Two-site core-hole model, valence shell solved exactly for each hole position, no repulsion between valence electrons, parameters picked by hand. For each site I have the excitation energy in two forms. One is the difference of two total energies, with the core electron either at home or fully promoted. The other is the gap between the upper valence level $\varepsilon_+$ and the core level $\varepsilon_c$, followed while a fraction $x$ of the electron is moved across (mean-field between the end points).

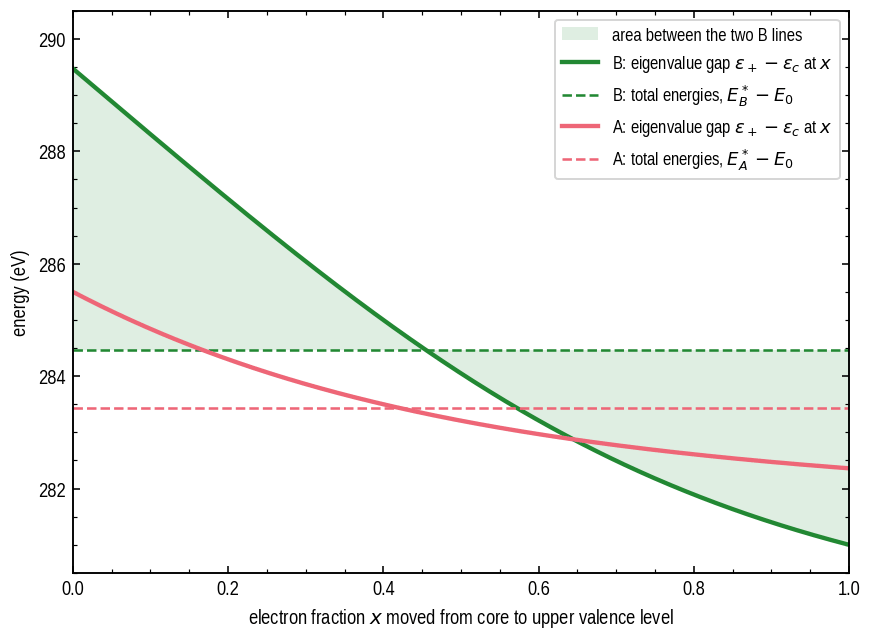

The green shading catches my eye. The dashed line cuts it into two lobes, a tall narrow one on the left and a shallower, wider one on the right, and they look equal in area. Yet the dashed line was computed without any fractional $x$.

Equal lobes would mean that the dashed height is the average of the solid curve. That is what Janak's theorem requires: the gap is the slope of the total energy, $dE/dx=\varepsilon_+-\varepsilon_c$, so

$$E^*-E_0=\int_0^1(\varepsilon_+-\varepsilon_c)\,dx,$$

with $E_0$ the ground-state energy and $E^*$ the energy after full promotion.

Quick test with Simpson's rule, reading solid B at $x=0,\ 0.5,\ 1$:

$$\frac{289.5+4(284.1)+281.0}{6}\approx284.5\ \text{eV}.$$

That lands on the green dashed line. The plain mean of the two ends gives 285.3 eV, visibly too high, so the curvature matters.

Now the site shift. If each dashed line is an average, their spacing must be the average of B minus A along the solid curves. Reading the differences at the same three places:

$$\frac{4.0+4(0.9)-1.4}{6}\approx1.0\ \text{eV}.$$

I lay a ruler between the dashed lines: it fits, with the right site on top. The last difference is negative because the solid curves have crossed by then. A full-hole eigenvalue gap therefore puts the two edges in the wrong order, although the average that contains it gets them right.

One more thing to use. At $x=0.5$ both solid curves already run below their own dashed lines. Both are convex, so the midpoint has to undershoot the average. Slater's half-electron estimate is thus low for each site, but low on both, and the shift keeps most of its value: 0.9 eV against 1.0.

The downhill direction belongs to this model. For CO in LDA, the gap at full transfer lies above the one at zero, for both the C and the O 1s electron. What I can carry over is the integral, not the sign of the end-point error.